\section*{Segregation of Cu into a boron-doped p$^+$ substrate}

\subsection*{Problem}

A lightly doped layer lies on a p$^+$ substrate. Both are made of the same model semiconductor and doped with boron. The wafer contains interstitial Cu and is held at $400\,^\circ$C until the Cu is in equilibrium between layer and substrate. In the model, Cu is neutral or singly positive, boron is fully ionized as B$^-$, and a Cu$^+$ next to a B$^-$ forms a bound pair.

\textbf{Given.}
\begin{itemize}
\item Boron in the layer: $N_L=10^{15}\ \mathrm{cm^{-3}}$.
\item Boron in the substrate: $N_1=2 \times 10^{18}\ \mathrm{cm^{-3}}$ for wafer 1, $N_2=10^{19}\ \mathrm{cm^{-3}}$ for wafer 2.
\item Thickness: layer $d_L=0.0005$ cm, substrate $d_S=0.05$ cm.
\item Cu concentration averaged over the whole wafer: $\bar C=10^{13}\ \mathrm{cm^{-3}}$.
\end{itemize}

\textbf{Assumed model parameters}, all at the anneal temperature.
\begin{itemize}
\item Intrinsic carrier concentration: $n_i=10^{17}\ \mathrm{cm^{-3}}$.
\item Effective density of states of the valence band: $N_v=10^{20}\ \mathrm{cm^{-3}}$.
\item Ratio of Cu$^+$ to neutral Cu at $p=n_i$: $r=100$.
\item Density of interstitial sites: $N_s=5 \times 10^{22}\ \mathrm{cm^{-3}}$.
\item Interstitial sites next to one boron atom: $z=4$.
\item Binding energy of the pair: $E_b=0.6$ eV.
\end{itemize}

\textbf{Premises.} Band gap, $n_i$, $r$ and $E_b$ do not depend on doping. The Cu is dilute against boron in the substrate and against $n_i$ in the layer. No Cu precipitates, none leaves the wafer, and the space-charge region between layer and substrate is left out of the balance.

\textbf{Find.}
\begin{enumerate}
\item[(a)] The segregation coefficient $S$ = (total metal concentration in the substrate)/(total metal concentration in the layer), for a metal of charge $+m$, and its power law in the substrate doping $N$.
\item[(b)] $S$ for Cu in both wafers.
\item[(c)] The exponent of $S$ in $N$, compared with the power law.
\item[(d)] The Cu concentration left in each layer.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Formula and power law}

\textbf{Ionization.} Measure energies from the local valence-band edge. Let $\mu$ be the chemical potential of the neutral metal, $E_q$ the energy of the metal in charge state $+q$ without its $q$ electrons, and $Z_q$ its internal partition function. The $q$ electrons go to the Fermi level $E_F$. For dilute metal,
\begin{equation}
C_q=N_sZ_q\exp\!\left(-\frac{E_q+qE_F-\mu}{k_BT}\right).
\end{equation}
For $q=0$ the Fermi level drops out. In equilibrium $\mu$ is uniform, so the neutral concentration $C_0$ is the same in layer and substrate.

For nondegenerate holes, $p=n_i\exp[(E_i-E_F)/k_BT]$, with $E_i$ the intrinsic Fermi level. Dividing $C_m$ by $C_0$ and eliminating $E_F$ gives
\begin{equation}
\frac{C_m}{C_0}=r\left(\frac{p}{n_i}\right)^{m},\qquad
r=\frac{Z_m}{Z_0}\exp\!\left(-\frac{E_m-E_0+mE_i}{k_BT}\right).
\end{equation}

\textbf{Pairing.} Let $P$ be the concentration of pairs, each made of one metal ion and one acceptor. There are $zN$ sites per volume next to acceptors. With $zN\ll N_s$, about $N_s$ sites remain for free ions. The part of the free energy density that depends on the split between pairs and free ions is
\begin{equation}
\frac{f}{k_BT}=P\left[\ln\frac{P}{zN}-1-\frac{E_b}{k_BT}\right]
+C_m\left[\ln\frac{C_m}{N_s}-1\right].
\end{equation}
Minimizing at fixed $P+C_m$ gives the mass-action law
\begin{equation}
P=K N C_m,\qquad K=\frac{z}{N_s}\exp\!\left(\frac{E_b}{k_BT}\right).
\end{equation}
$K$ has the unit of a volume. Combined with the ionization ratio,
\begin{equation}
\frac{P}{C_0}=rKN\left(\frac{p}{n_i}\right)^{m}.
\end{equation}
At fixed neutral concentration the pairs scale as $N(p/n_i)^m$: one factor $N$ from the number of partners, and $m$ factors $p/n_i$ from the charge of the ion.

\textbf{Total.} Neutral atoms, free ions and pairs add up to $C_0D$, with
\begin{equation}
D(N)=1+r\left(\frac{p}{n_i}\right)^{m}(1+KN),\qquad
S=\frac{D(N)}{D(N_L)} .
\end{equation}
The common $C_0$ has cancelled.

\textbf{Hole concentration.} Dilute metal does not enter the charge balance, so $p-n=N$. With $pn=n_i^2$,
\begin{equation}
p=\frac N2+\sqrt{\frac{N^2}{4}+n_i^2}.
\end{equation}

\textbf{Power law.} Let the substrate be strongly extrinsic, $N\gg n_i$, and nondegenerate, $N\ll N_v$. Then $p\to N$. If free ions and pairs together outweigh the neutral atoms,
\begin{equation}
S\to\frac{r}{D(N_L)}\left(\frac{N}{n_i}\right)^{m}(1+KN).
\end{equation}
This is not yet a single power. Its logarithmic slope at fixed $N_L$ is
\begin{equation}
\frac{d\ln S}{d\ln N}=m+\frac{KN}{1+KN}.
\end{equation}
The slope is $m$ for $KN\ll1$, where free ions dominate, and $m+1$ for $KN\gg1$, where pairs dominate. In the second case
\begin{equation}
\boxed{S\to S_\infty=\frac{rK}{D(N_L)}\,\frac{N^{m+1}}{n_i^{m}}}
\end{equation}
At fixed neutral concentration, the pair concentration thus follows $N^{m+1}$ as soon as $p=N$. The segregation coefficient follows it when, in addition, most of the metal in the substrate is paired.

For a metal of charge $-m$ with singly ionized donors, the sign of $qE_F$ is reversed and $n=n_i\exp[(E_F-E_i)/k_BT]$ replaces $p$. The same formulas result, with the majority-carrier density $c=n$ in place of $p$.

\subsubsection*{(b) Segregation coefficient of Cu}

Here $m=1$. The temperature is $T=673.15$ K, so $k_BT=0.0580$ eV. The pairing constant is
\begin{equation}
K=\frac{4}{5 \times 10^{22}\ \mathrm{cm^{-3}}}
\exp\!\left(\frac{0.6\ \mathrm{eV}}{0.0580\ \mathrm{eV}}\right)
=2.48 \times 10^{-18}\ \mathrm{cm^3}.
\end{equation}
Free ions and pairs are equally frequent at $N=1/K=4.03 \times 10^{17}\ \mathrm{cm^{-3}}$. Both substrates are doped above this value.

\textbf{Layer.} The charge balance gives $p_L=1.005 \times 10^{17}\ \mathrm{cm^{-3}}$, or $p_L/n_i=1.005$. The layer is nearly intrinsic. With $KN_L=0.00248$,
\begin{equation}
D(N_L)=1+100\times1.005\times(1+0.00248)=101.8.
\end{equation}

\textbf{Substrates.} The same steps give:

\begin{center}
\begin{tabular}{lcc}
\hline
 & wafer 1 & wafer 2\\
\hline
$N$ ($\mathrm{cm^{-3}}$) & $2 \times 10^{18}$ & $10^{19}$\\
$p$ ($\mathrm{cm^{-3}}$) & $2.005 \times 10^{18}$ & $1.000 \times 10^{19}$\\
$p/n_i$ & $20.05$ & $100.0$\\
$KN$ & $4.97$ & $24.8$\\
$D(N)$ & $1.20 \times 10^{4}$ & $2.58 \times 10^{5}$\\
$S$ & $118$ & $2540$\\
$S_\infty$ & $97.7$ & $2440$\\
$S_\infty/S$ & $0.830$ & $0.961$\\
\hline
\end{tabular}
\end{center}

\textbf{Share of the two mechanisms.} Setting $K=0$ in both regions leaves ionization alone. For wafer 2 this gives
\begin{equation}
S_{\mathrm{ion}}=\frac{1+r\,p_2/n_i}{1+r\,p_L/n_i}=98.5.
\end{equation}
Pairing multiplies this by $S/S_{\mathrm{ion}}=25.8$. The two enhancements multiply because pairs form from ions whose number the Fermi level has already raised.

\subsubsection*{(c) Exponent}

From the charge balance, $d\ln p/d\ln N=N/(p+n)$. Differentiating $\ln D$ without any limit gives, for $m=1$,
\begin{equation}
s=\frac{d\ln S}{d\ln N}
=\frac{r\,(p/n_i)}{D(N)}\left[(1+KN)\frac{N}{p+n}+KN\right].
\end{equation}
The values are $s_1=1.827$ and $s_2=1.961$. Both lie between 1 and the limit $m+1=2$, and the more heavily doped substrate is closer to the limit.

Between the two wafers the doping rises by a factor $5$. The quadratic law predicts a rise of $S$ by
\begin{equation}
\left(\frac{N_2}{N_1}\right)^2=25,
\qquad\text{the full formula gives}\qquad
\frac{S_2}{S_1}=21.6.
\end{equation}
The mean exponent over this interval is
\begin{equation}
\frac{\ln(S_2/S_1)}{\ln(N_2/N_1)}=1.909,
\end{equation}
which lies between $s_1$ and $s_2$. The shortfall from 2 comes mainly from the free Cu$^+$, whose share of the ionized and paired Cu is $1/(1+KN)$: $16.8$\,\% in substrate 1 and $3.87$\,\% in substrate 2.

The segregation coefficient $S$ of Cu is plotted against the substrate doping $N$ at $400\,^\circ$C, with the layer doping fixed at $N_L=10^{15}\ \mathrm{cm^{-3}}$, together with the quadratic limit $S_\infty$ and the value $S_{\mathrm{ion}}$ for ionization alone. Well below $N=1/K=4.03 \times 10^{17}\ \mathrm{cm^{-3}}$ the full curve stays close to $S_{\mathrm{ion}}$; above it, the curve steepens away from $S_{\mathrm{ion}}$ and approaches $S_\infty$ from above.

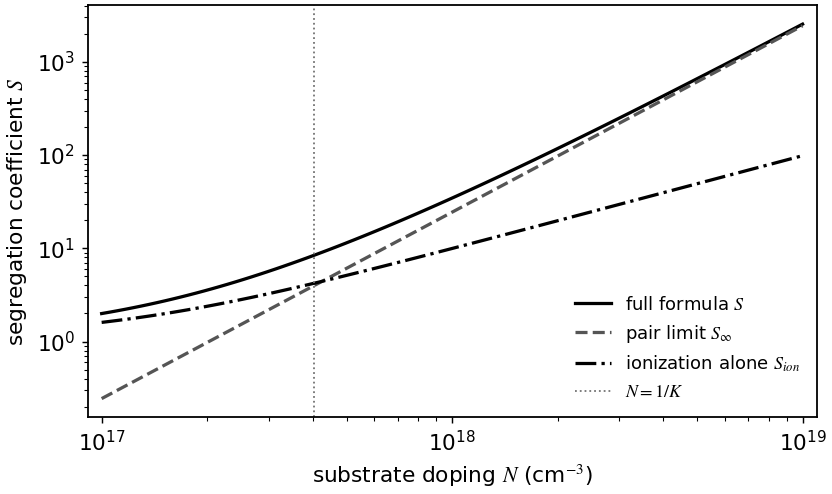

\subsubsection*{(d) Cu left in the layer}

Let $C_L$ be the total Cu concentration in the layer. The substrate then holds $SC_L$. Conservation of Cu per wafer area reads
\begin{equation}
C_Ld_L+SC_Ld_S=\bar C(d_L+d_S)
\quad\Rightarrow\quad
C_L=\bar C\,\frac{d_L+d_S}{d_L+Sd_S}.
\end{equation}
For wafer 2,
\begin{equation}
C_L=10^{13}\ \mathrm{cm^{-3}}\times
\frac{(0.0005+0.05)\ \mathrm{cm}}{(0.0005+2540\times0.05)\ \mathrm{cm}}
=3.98 \times 10^{9}\ \mathrm{cm^{-3}}.
\end{equation}
For wafer 1 the same formula gives $C_L=8.59 \times 10^{10}\ \mathrm{cm^{-3}}$. Since $Sd_S\gg d_L$ in both wafers, $C_L$ is nearly proportional to $1/S$. The heavier doping therefore lowers the Cu in the layer by a factor $21.6$.

\subsubsection*{Check of the premises}

\textbf{Dilute Cu.} Pairs occupy a fraction $P/N=4.20 \times 10^{-6}$ of the boron in substrate 1 and $9.71 \times 10^{-7}$ in substrate 2. In the layers, $C_L/n_i$ is $8.59 \times 10^{-7}$ and $3.98 \times 10^{-8}$. Cu therefore changes neither the number of free partners nor the charge balance at the precision quoted.

\textbf{Dilute pair sites.} In substrate 2, $zN/N_s=8.00 \times 10^{-4}$, so the sites next to boron are a small part of all sites.

\textbf{Nondegenerate holes.} For a parabolic valence band, Fermi--Dirac statistics give $p=N_vF_{1/2}(\eta)$, with $\eta=(E_v-E_F)/k_BT$ and
\begin{equation}
F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{x}\,dx}{1+e^{x-\eta}}.
\end{equation}
The ion ratio depends on $E_F$ through $e^{\eta}$, which the nondegenerate formula replaces by $p/N_v$. In substrate 2, $p/N_v=0.100$ requires $\eta=-2.27$. At this hole concentration the ratio $C_1/C_0$ is larger than in the nondegenerate formula by the factor
\begin{equation}
\frac{N_v e^{\eta}}{p}=1.036.
\end{equation}
Relative to neutral Cu, the nondegenerate treatment thus underestimates free ions and pairs in substrate 2 by 3.5\,\%.

\textbf{Result.} In the model, $S=118$ for wafer 1 and $S=2540$ for wafer 2. The growth approaches $N^2$, the case $m=1$ of $N^{m+1}$, as pairs take over the Cu in the substrate.